\section*{Appendix: Freezing of island coalescence under linear mass uptake}

\paragraph{Premises.}
Consider a model of Pt clusters on SiO$_2$ with $M=mn$ deposited atoms per area, where $m$ is constant and the cycle number $n$ is continuous. At $n_0>0$ there are $N_0$ islands per area, each of $s_0=mn_0/N_0$ atoms. Afterwards no islands nucleate, and all arriving atoms join existing ones. Islands are treated as points of equal atom number $s$ that exchange no atoms and merge through migration alone. In an area $A$, each pair merges at random at the rate $2Ks^{-a}/A$ per cycle, with positive constants $K$ and $a$.

We take this rate proportional to the island diffusion coefficient. In a compact three-dimensional island, let the periphery atoms, numbering $\propto s^{2/3}$, hop independently at a fixed frequency. Each hop shifts the centre of mass by a distance $\propto 1/s$, so the coefficient scales as $s^{2/3}s^{-2}$ and $a=4/3$.

\paragraph{Two islands.}
The smallest system that can coalesce is a patch of area $A=2/N_0$ with two states: two islands, with probability $P$, or one. Before merging, each island holds $s=mAn/2=s_0x$ atoms, where $x=n/n_0$. Hence
\begin{equation}
\frac{dP}{dx}=-g\,x^{-a}P,\qquad g=KN_0n_0s_0^{-a},
\end{equation}
and with $P(1)=1$,
\begin{equation}
P=e^{-gJ_a(x)},\qquad
J_a(x)=\int_1^x u^{-a}\,du=
\begin{cases}
\dfrac{x^{1-a}-1}{1-a}, & a\neq1,\\
\ln x, & a=1.
\end{cases}
\end{equation}
For $a\le1$, $J_a$ diverges as $x\to\infty$ and merger is certain. For $a>1$, growth slows the islands so quickly that $J_a\to1/(a-1)$, and both survive with probability
\begin{equation}
P_\infty=e^{-g/(a-1)}>0.
\end{equation}

\paragraph{General statement.}
A patch with $j$ islands contains $j(j-1)/2$ pairs, and each merger removes one island. For $j\gg1$, in the mean-field description that discards fluctuations of $j$, the density $N=j/A$ obeys
\begin{equation}
\frac{dN}{dn}=-Ks^{-a}N^2,\qquad s=\frac{mn}{N}.
\end{equation}
This is $d(N^{-1-a})/dn=(1+a)K(mn)^{-a}$, whose integral is
\begin{equation}
\left(\frac{N}{N_0}\right)^{-1-a}=1+(1+a)\,gJ_a(x)=1-(1+a)\ln P.
\label{eq:freeze-density}
\end{equation}
At large $n$, $N^{-1-a}$ therefore rises as $n^{1-a}$ for $a<1$ and as $\ln n$ for $a=1$. For $a>1$ the density freezes at
\begin{equation}
N_\infty=N_0\left[1+\frac{a+1}{a-1}\,g\right]^{-1/(1+a)}.
\end{equation}
By Eq.~\eqref{eq:freeze-density}, $N_\infty>0$ if and only if $P_\infty>0$: the two models share the threshold $a=1$.

Their densities differ. The mean density of the two-island patch is $\bar N=N_0(1+P)/2$. Its initial slope is half that of $N$, because $j(j-1)/j^2=1/2$ at $j=2$, and it cannot fall below $N_0/2$, because the last island has no partner.

\paragraph{Numbers.}
Assume the model parameters $N_0=0.01$~nm$^{-2}$, $n_0=10$, $m=0.1$~nm$^{-2}$ per cycle and $K=2000$~nm$^2$ per cycle. With $a=4/3$, they give $s_0=100$, $g=0.431$ and
\begin{equation}
P_\infty=e^{-3g}=0.275,\qquad
\frac{N_\infty}{N_0}=(1+7g)^{-3/7}=0.551,
\end{equation}
compared with $\bar N_\infty/N_0=0.637$ for the patch. Since $J_{4/3}=3(1-x^{-1/3})$, half of the integrated merger rate has accumulated at $x=8$, that is, at cycle 80. The table compares three exponents, with $K$ rescaled to keep $g$ fixed.

Compared with the mean-field densities for $a=2/3$ and $a=1$, which keep falling toward zero, the density for $a=4/3$ levels off at $N_\infty/N_0=0.551$. The figure shows all three against the cycle number, starting from $n_0=10$ with the same $g=0.431$. The mean density of the two-island patch, drawn for $a=4/3$, also freezes, but at the higher value $\bar N_\infty/N_0=0.637$.

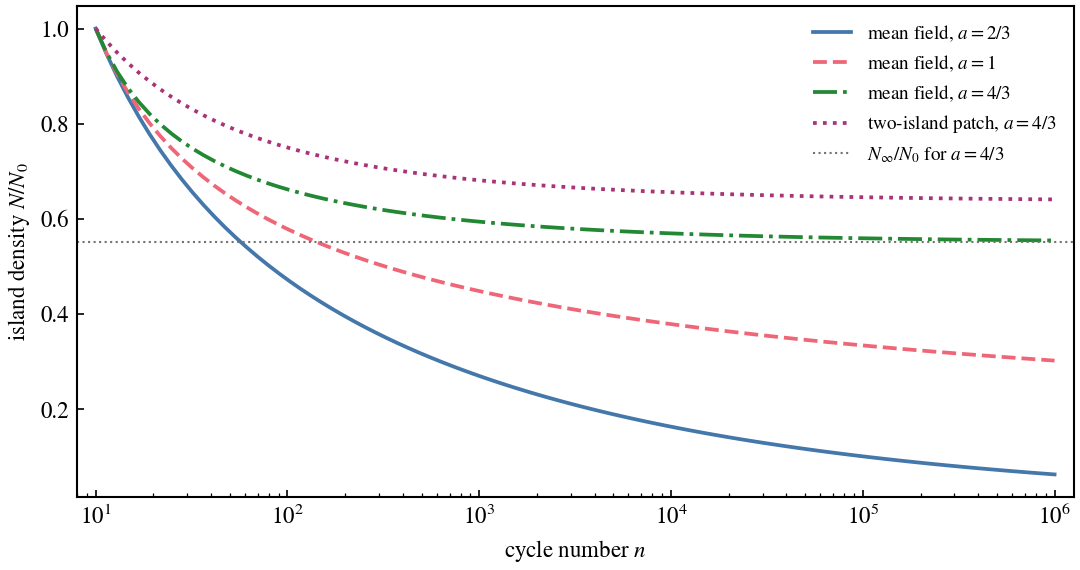

\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{$n=100$} & \multicolumn{2}{c}{$n\to\infty$}\\
$a$ & $P$ & $N/N_0$ & $P$ & $N/N_0$\\
\hline
$2/3$ & 0.225 & 0.473 & 0 & 0\\
$1$ & 0.371 & 0.579 & 0 & 0\\
$4/3$ & 0.500 & 0.662 & 0.275 & 0.551\\
\hline
\end{tabular}
\end{center}